Mean-square amplitudes of vibration, with the F···F distances of SF₆

Premises and notation

A nonlinear molecule of N atoms is described by 3N − 6 independent internal coordinates, collected in the column S = Bu. The column u holds the 3N Cartesian displacements from equilibrium. The constant matrix B is fixed by the equilibrium geometry, contains no masses, and gives S = 0 for every translation and infinitesimal rotation. The vibrational Hamiltonian is taken to be harmonic and uncoupled from rotation:

H = ½ PᵀGP + ½ SᵀFS,  G = BM⁻¹Bᵀ.  (1)

Here P holds the momenta conjugate to S, M is the diagonal matrix of atomic masses, and ᵀ marks the transpose. The matrices G and F are constant, symmetric and positive definite. The force-constant matrix F is independent of the masses (Born–Oppenheimer premise). We write μ_a = 1/m_a for the reciprocal mass of atom a, k for Boltzmann's constant, I for the unit matrix and ⟨…⟩ for the canonical average at temperature T. The mean-square amplitude matrix is

Σ = ⟨SSᵀ⟩.

The sign ∑ followed by an index denotes a sum.

Problem 1. Normal coordinates

Find a transformation S = LQ that turns H into a sum of independent oscillators of unit mass. Express G, F⁻¹ and GFG through L and the angular frequencies ω_j.

Solution. The matrix G has a symmetric positive definite square root G^(1/2). The product G^(1/2) F G^(1/2) is then symmetric and positive definite, so it equals OΛOᵀ with O orthogonal and Λ diagonal with positive entries λ_j = ω_j². Choose L = G^(1/2) O. Then

LLᵀ = G,  LᵀFL = Λ.  (2)

The momenta conjugate to Q = L⁻¹S are p = LᵀP. By (2), PᵀGP = pᵀp and SᵀFS = QᵀΛQ, so

H = ½ ∑_j (p_j² + ω_j² Q_j²).

Equation (2) also gives GFL = LLᵀFL = LΛ. The λ_j are therefore the roots of det(GF − λI) = 0. Inverting the second relation in (2), and applying GFL = LΛ repeatedly, we obtain

LΛ⁻¹Lᵀ = F⁻¹,  LΛᵐLᵀ = (GF)ᵐG for m = 0, 1, 2, …  (3)

The case m = 1 is LΛLᵀ = GFG.

Problem 2. One oscillator

Find ⟨Q⟩ and Δ = ⟨Q²⟩ for an oscillator of unit mass and angular frequency ω. Show that Δ at a known temperature determines ω.

Solution. With the ladder operators a and a†, Q = √(ħ/(2ω)) (a + a†). In the state with quantum number v, the mean of Q is zero and the mean of Q² is (ħ/ω)(v + ½). Hence ⟨Q⟩ = 0.

Put q = exp(−ħω/(kT)). The populations are (1 − q)qᵛ, so ⟨v⟩ = q/(1 − q) and

⟨v⟩ + ½ = (1 + q)/(2(1 − q)) = ½ coth(ħω/(2kT)).

It follows that

Δ = (ħ/(2ω)) coth(ħω/(2kT)).  (4)

Since Q is a mass-weighted coordinate, Δ has the dimension mass × length². Both factors in (4) are positive and decrease as ω grows. At fixed T, Δ thus falls strictly from infinity to zero, and each positive value of Δ belongs to one frequency.

Problem 3. The amplitude matrix and its secular equation

(a) Express Σ through L and the Δ_j.
(b) Find a secular equation for the Δ_j, and show that G and Σ at one known temperature determine F.
(c) For two coordinates with distinct roots λ₊ and λ₋, write Σ without using eigenvectors.

Solution. (a) H is a sum of commuting one-mode terms, so the canonical density operator is a product over the modes. For i ≠ j this gives ⟨Q_i Q_j⟩ = ⟨Q_i⟩⟨Q_j⟩ = 0. Thus ⟨QQᵀ⟩ is the diagonal matrix Δ whose entries Δ_j are given by (4) with ω = ω_j, and

Σ = LΔLᵀ.  (5)

(b) From (2), G⁻¹ = (Lᵀ)⁻¹L⁻¹. Therefore G⁻¹Σ = (Lᵀ)⁻¹ΔLᵀ, which is similar to Δ. The Δ_j are the roots δ of

det(G⁻¹Σ − δI) = 0.  (6)

To recover F, diagonalise the symmetric matrix G^(−1/2) Σ G^(−1/2) = OΔOᵀ. This supplies the Δ_j and L = G^(1/2) O. By Problem 2 the Δ_j fix Λ, and (2) gives F = (Lᵀ)⁻¹ΛL⁻¹. Equal Δ_j belong to equal λ_j, so the freedom to rotate eigenvectors within a degenerate set leaves F unchanged.

(c) Choose α and β so that α/λ + β equals Δ at both roots. Solving the two linear equations gives

α = λ₊λ₋(Δ₋ − Δ₊)/(λ₊ − λ₋),
β = (λ₊Δ₊ − λ₋Δ₋)/(λ₊ − λ₋).  (7)

Then Δ = αΛ⁻¹ + βI as a matrix, and (3) and (5) give

Σ = αF⁻¹ + βG.  (8)

For a single coordinate the corresponding results are ω² = GF and Σ = GΔ.

Problem 4. The high-temperature expansion

(a) Expand Σ in powers of 1/T and find the condition for convergence.
(b) For any nonzero column w, derive bounds on wᵀΣw that hold at every temperature.

Solution. (a) Use the partial-fraction expansion

coth η = 1/η + ∑_n 2η/(η² + n²π²),  n = 1, 2, 3, …

With η = ħω/(2kT) and ν_n = 2πnkT/ħ, equation (4) becomes

Δ = kT/ω² + 2kT ∑_n 1/(ν_n² + ω²).  (9)

For ω < ν₁ each fraction can be expanded as a geometric series in ω²/ν_n², and the double series converges absolutely. Summing over n first gives, with the Riemann zeta function ζ,

Δ = kT/ω² + 2kT ∑_r (−1)ʳ ζ(2r + 2) ω^(2r)/ν₁^(2r+2),  r = 0, 1, 2, …

The values ζ(2) = π²/6 and ζ(4) = π⁴/90 lead to

Δ = kT/ω² + ħ²/(12kT) − ħ⁴ω²/(720(kT)³) + …

Insert this for every mode in (5). By (3), the factors 1/ω², 1 and ω² turn into the matrices F⁻¹, G and GFG:

Σ = kT F⁻¹ + ħ²G/(12kT) − ħ⁴GFG/(720(kT)³) + …  (10)

Every ζ(2r + 2) lies between 1 and ζ(2). The series for one mode therefore converges for ω < ν₁, while for ω ≥ ν₁ its terms do not tend to zero. The matrix series converges if and only if

T > ħω_max/(2πk),  (11)

where ω_max is the highest angular frequency.

(b) For any positive ω and ν,

1/(ν² + ω²) = 1/ν² − ω²/(ν²(ν² + ω²))
            = 1/ν² − ω²/ν⁴ + ω⁴/(ν⁴(ν² + ω²)).

The fraction is thus positive, smaller than 1/ν², and larger than 1/ν² − ω²/ν⁴. By (9), each Δ_j lies above the first term of its expansion, below the sum of two terms, and above the sum of three.

Now wᵀΣw = ∑_j (Lᵀw)_j² Δ_j. The weights are not negative and not all zero, so the inequalities carry over. Define

A₀ = kT wᵀF⁻¹w,
A₁ = ħ² wᵀGw/(12kT),
A₂ = ħ⁴ wᵀGFGw/(720(kT)³).

Then

A₀ < wᵀΣw,  A₀ + A₁ − A₂ < wᵀΣw < A₀ + A₁.  (12)

Condition (11) was not used in deriving these bounds.

Problem 5. Compliance and the amplitude of a distance

(a) Show that kT F⁻¹ is the classical value of Σ, and give the mechanical meaning of F⁻¹.
(b) Let e be the unit vector from atom b to atom a at equilibrium, and let ξ = e·(u_a − u_b) be the first-order change of their distance. The amplitude ℓ is defined by ℓ² = ⟨ξ²⟩. Find which masses enter A₀, A₁ and A₂ for this distance, and bound its compliance in terms of ℓ.

Solution. (a) In classical statistics the Boltzmann factor of (1) splits into a factor in P and a factor in S. Integration over P removes G and leaves a weight proportional to exp(−SᵀFS/(2kT)). This Gaussian has the covariance matrix kT F⁻¹, which contains neither ħ nor any mass.

Next apply constant generalised forces f, which add −fᵀS to H. Completing the square shows that the oscillators are unchanged except that their centre moves to

⟨S⟩ = F⁻¹f.

So F⁻¹ is the compliance matrix, the displacement per unit applied force with all coordinates free to relax. By (10), it is the limit of Σ/(kT) as T → ∞.

(b) The quantity ξ is linear in u and vanishes for translations and infinitesimal rotations. The coordinates S form a basis of such linear functions, so ξ = wᵀS with a mass-independent column w, and ℓ² = wᵀΣw.

A force φ that pulls the two atoms apart adds −φξ to H. This is the case f = φw, so ⟨ξ⟩ = φC, where

C = wᵀF⁻¹w

is the compliance of the distance.

The column g = Bᵀw holds the Cartesian coefficients of ξ: e on atom a, −e on atom b and zero elsewhere. Consequently

wᵀGw = gᵀM⁻¹g = μ_a + μ_b,
K ≡ wᵀGFGw = (M⁻¹g)ᵀ(BᵀFB)(M⁻¹g).

The expansion (10) now reads

ℓ² = kT C + ħ²(μ_a + μ_b)/(12kT) − ħ⁴K/(720(kT)³) + …  (13)

The term A₀ contains no mass, and A₁ contains no force constant. Since M⁻¹g vanishes on all other atoms, A₂ contains no masses besides m_a and m_b. Rearranging (12) gives

(ℓ² − A₁)/(kT) < C < ℓ²/(kT).  (14)

One amplitude, the temperature and two masses thus bracket the compliance without any knowledge of F.

Problem 6. The octahedral molecule XY₆

Atom X, numbered 0, is at the origin. The Y atoms 1 and 2 lie on the positive and negative x axis, 3 and 4 likewise on the y axis, and 5 and 6 on the z axis, all at the same distance from X. The displacement of atom a is (x_a, y_a, z_a). Put s_x = x₁ − x₂, s_y = y₃ − y₄ and s_z = z₅ − z₆, and define the following coordinates, labelled by their symmetry species:

A1g:  S₁ = (s_x + s_y + s_z)/√6
Eg:   S₂a = (2s_z − s_x − s_y)/√12,  S₂b = (s_x − s_y)/2
T1u:  S₃x = (x₁ + x₂ − 2x₀)/√2
T1u:  S₄x = (x₃ + x₄ + x₅ + x₆ − 4x₀)/√2
T2g:  S₅x = z₃ − z₄ + y₅ − y₆
T2u:  S₆x = (x₃ + x₄ − x₅ − x₆)/√2

The y and z partners follow from the cyclic change x → y → z → x together with 1 → 3 → 5 → 1 and 2 → 4 → 6 → 2. All fifteen coordinates are lengths and vanish for rigid motions. The potential energy V is given by

V = ½ [F₁₁S₁² + F₂₂(S₂a² + S₂b²) + ∑_i (F₃₃S₃i² + 2F₃₄S₃iS₄i + F₄₄S₄i² + F₅₅S₅i² + F₆₆S₆i²)],

with i = x, y, z. Find G, the frequencies and Σ.

Solution. By (1), an element of G is the sum of the products of corresponding Cartesian coefficients of two coordinates, each product weighted by the reciprocal mass of its atom. For example, G₃₃ = (2μ_Y + 4μ_X)/2 and G₃₄ = (−2)(−4)μ_X/2. In this way

G₁₁ = G₂₂ = μ_Y,  G₅₅ = 4μ_Y,  G₆₆ = 2μ_Y,
G₃₃ = μ_Y + 2μ_X,  G₃₄ = 4μ_X,  G₄₄ = 2μ_Y + 8μ_X.  (15)

These values are the same for all partners, and G₃₄ connects S₃ and S₄ of the same direction. Every other pair of coordinates either shares no displacement or gives products that cancel. Since G₃₃G₄₄ − G₃₄² = 2μ_Y² + 12μ_Xμ_Y is positive, G is nonsingular and the fifteen coordinates are independent.

The matrices G and F have the same block structure. Hence L can be chosen block by block, and by (5) Σ has this structure too. For j = 1, 2, 5, 6,

ω_j² = G_jj F_jj,  Σ_jj = G_jj Δ_j.  (16)

Each of the three identical T1u blocks has the roots

λ± = ½ [t ± √(t² − 4d)],  (17)

where t and d are the trace and determinant of its matrix GF:

t = G₃₃F₃₃ + 2G₃₄F₃₄ + G₄₄F₄₄,
d = (G₃₃G₄₄ − G₃₄²)D,  D = F₃₃F₄₄ − F₃₄².

For distinct roots, (7) and (8) give

Σ₃₃ = αF₄₄/D + βG₃₃,
Σ₃₄ = −αF₃₄/D + βG₃₄,
Σ₄₄ = αF₃₃/D + βG₄₄.  (18)

Problem 7. The two Y···Y distances

Express the amplitudes of a trans pair (opposite corners) and a cis pair (adjacent corners) through the elements of Σ. Find C and K for each pair.

Solution. For the trans pair take atoms 5 and 6. Then

ξ_trans = s_z = √(2/3) S₁ + (2/√3) S₂a.

For the cis pair take atoms 1 and 3, for which e = (1, −1, 0)/√2. Then

√2 ξ_cis = (x₁ − x₀) + (y₃ − y₀) − (x₃ − x₀) − (y₁ − y₀).

The definitions in Problem 6 give

x₁ − x₀ = s_x/2 + S₃x/√2,
y₃ − y₀ = s_y/2 + S₃y/√2,
s_x + s_y = 2√(2/3) S₁ − (2/√3) S₂a,
(x₃ − x₀) + (y₁ − y₀) = S₅z/2 + (S₄x + S₄y + S₆x − S₆y)/√8.

Substitution yields

ξ_cis = S₁/√3 − S₂a/√6 + (S₃x + S₃y)/2 − (S₄x + S₄y)/4 − S₅z/√8 − (S₆x − S₆y)/4.

On squaring and averaging, products from different blocks drop out:

ℓ²_trans = 2Σ₁₁/3 + 4Σ₂₂/3,  (19)

ℓ²_cis = Σ₁₁/3 + Σ₂₂/6 + (Σ₃₃/2 − Σ₃₄/2 + Σ₄₄/8) + Σ₅₅/8 + Σ₆₆/8.  (20)

Replacing Σ by G from (15) gives 2μ_Y in both expressions, as Problem 5 requires; in (20) the terms in μ_X cancel. Replacing Σ by F⁻¹ gives the compliances

C_trans = 2/(3F₁₁) + 4/(3F₂₂),
C_cis = 1/(3F₁₁) + 1/(6F₂₂) + (F₃₃ + 4F₃₄ + 4F₄₄)/(8D) + 1/(8F₅₅) + 1/(8F₆₆).  (21)

To find K = (Gw)ᵀF(Gw), form Gw. For the trans pair it is μ_Y w. For the cis pair its nonzero components, in units of μ_Y, are 1/√3 on S₁, −1/√6 on S₂a, ½ on S₃x and S₃y, −½ on S₄x and S₄y, −√2 on S₅z, −½ on S₆x and ½ on S₆y. Hence

K_trans = μ_Y² (2F₁₁/3 + 4F₂₂/3),
K_cis = μ_Y² [F₁₁/3 + F₂₂/6 + (F₃₃ − 2F₃₄ + F₄₄)/2 + 2F₅₅ + F₆₆/2].  (22)

Problem 8. F···F amplitudes in a model of SF₆ at 298 K

Model SF₆ as the octahedron of Problem 6, with the sulfur mass m_X = 31.972 amu and the fluorine mass m_Y = 18.998 amu. Use the following assumed force constants, in N/m:

F₁₁ = 700,  F₂₂ = 450,  F₅₅ = 80,  F₆₆ = 70,
F₃₃ = 500,  F₃₄ = −90,  F₄₄ = 100.

The sign of F₃₄ refers to the coordinates as defined in Problem 6. All results below belong to this model. Calculate the wavenumbers ω/(2πc), with c the speed of light, the matrix Σ and both F···F amplitudes at T = 298 K.

Solution. Equations (4), (15) and (16) give the one-coordinate blocks:

A1g:  791 cm⁻¹,  Σ₁₁ = 11.72 pm²
Eg:   634 cm⁻¹,  Σ₂₂ = 15.37 pm²
T2g:  535 cm⁻¹,  Σ₅₅ = 77.25 pm²
T2u:  354 cm⁻¹,  Σ₆₆ = 72.41 pm²

For the T1u block, (17) gives 912 cm⁻¹ and 606 cm⁻¹. From (7), α = 1.133 kT and β = 0.6954 ħ²/(12kT). Equation (18) then gives

Σ₃₃ = 21.99 pm²,  Σ₃₄ = 21.81 pm²,  Σ₄₄ = 89.14 pm².

In (19) the A1g term is 7.82 pm² and the Eg term is 20.49 pm², so

ℓ²_trans = 28.31 pm²,  ℓ_trans = 5.32 pm.

In (20) the A1g, Eg, T1u, T2g and T2u terms are, in this order, 3.91, 2.56, 11.23, 9.66 and 9.05 pm², so

ℓ²_cis = 36.41 pm²,  ℓ_cis = 6.03 pm.

The shorter, cis distance has the larger amplitude. The T2g and T2u coordinates, which do not enter ξ_trans, supply 51 % of ℓ²_cis.

Problem 9. The expansion applied to the model

For the model of Problem 8 at 298 K:

(a) Check that (10) converges and compare its partial sums with the full amplitudes.
(b) Treat the two amplitudes as data and bracket the compliances.
(c) Find the effect of raising the sulfur mass to 33.968 amu.

Solution. (a) The highest frequency is the upper T1u root. It gives ħω_max/(2πk) = 209 K, which is below 298 K, so (11) is satisfied. From (21),

C_trans = 0.00392 m/N,  C_cis = 0.00581 m/N.

With (13) and (22) the three terms are

trans:  A₀ = 16.11 pm²,  A₁ = 14.28 pm²,  A₂ = 2.64 pm²
cis:    A₀ = 23.89 pm²,  A₁ = 14.28 pm²,  A₂ = 2.21 pm²

The resulting amplitudes are

One term, √A₀:  trans 4.01 pm,  cis 4.89 pm
Two terms, √(A₀ + A₁):  trans 5.51 pm,  cis 6.18 pm
Three terms, √(A₀ + A₁ − A₂):  trans 5.27 pm,  cis 6.00 pm
Full value, ℓ:  trans 5.32 pm,  cis 6.03 pm

Each full value lies between the three-term and two-term values, in agreement with (12). The classical term supplies 57 % of ℓ²_trans and 66 % of ℓ²_cis. The two-term amplitudes are too large by 3.6 % and 2.4 %, respectively.

The temperature is varied in the figure, which compares ℓ²_cis with its three partial sums for the masses and force constants of Problem 8. On heating, the two-term and three-term sums close in on the full value, while the classical term A₀ approaches it much more slowly. On cooling, the full value levels off and the two sums move away from it on opposite sides, so the bounds (12) still hold, though ever more loosely, below the limit of 209 K at which the series ceases to converge.

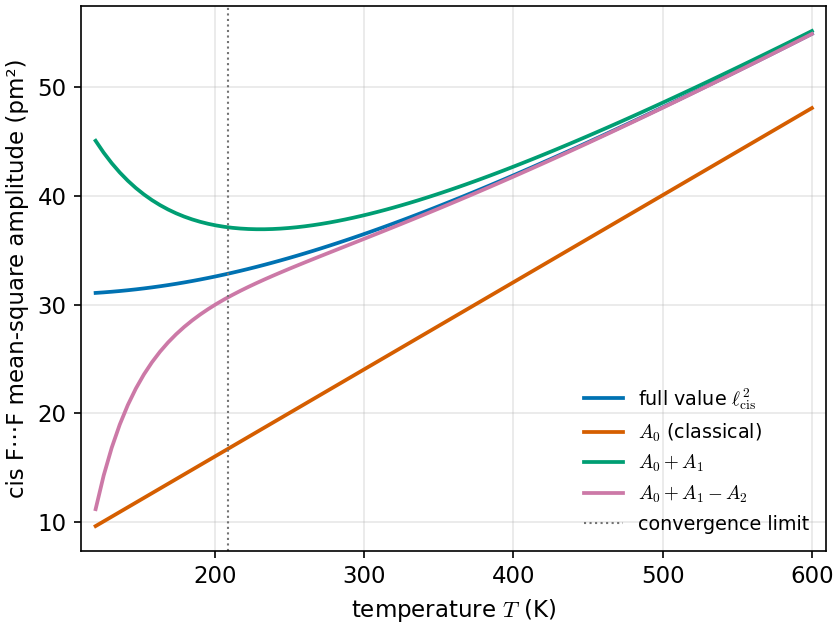

Both pairs consist of two fluorine atoms, so A₁ cancels from ℓ²_cis − ℓ²_trans. This difference is 8.10 pm², of which the classical term kT(C_cis − C_trans) supplies 7.78 pm². The larger cis amplitude is therefore due mainly to the larger compliance of that distance.

(b) Equation (14) gives

0.00341 m/N < C_trans < 0.00688 m/N,
0.00538 m/N < C_cis < 0.00885 m/N.

Both intervals contain the values found in (a). The upper limits, which read the amplitudes as classical, are too high by 76 % (trans) and 52 % (cis). The lower limits, from which the mass term A₁ has been removed, are too low by 13 % and 7.4 %.

(c) The elements Σ₁₁ and Σ₂₂ do not contain μ_X, so by (19) ℓ_trans is unchanged. For the cis pair, Problem 5 shows that none of A₀, A₁ and A₂ contains the sulfur mass. By (12), ℓ²_cis therefore stays within the same interval of width A₂ = 2.21 pm² whatever that mass is. Repeating (15), (17), (7), (18) and (20) with the heavier sulfur atom moves the upper T1u wavenumber from 912 cm⁻¹ to 895 cm⁻¹ and lowers ℓ²_cis by 6.0 × 10⁻⁴ pm². The frequency falls by 1.8 %, while the cis F···F amplitude falls by 8.2 × 10⁻⁴ %.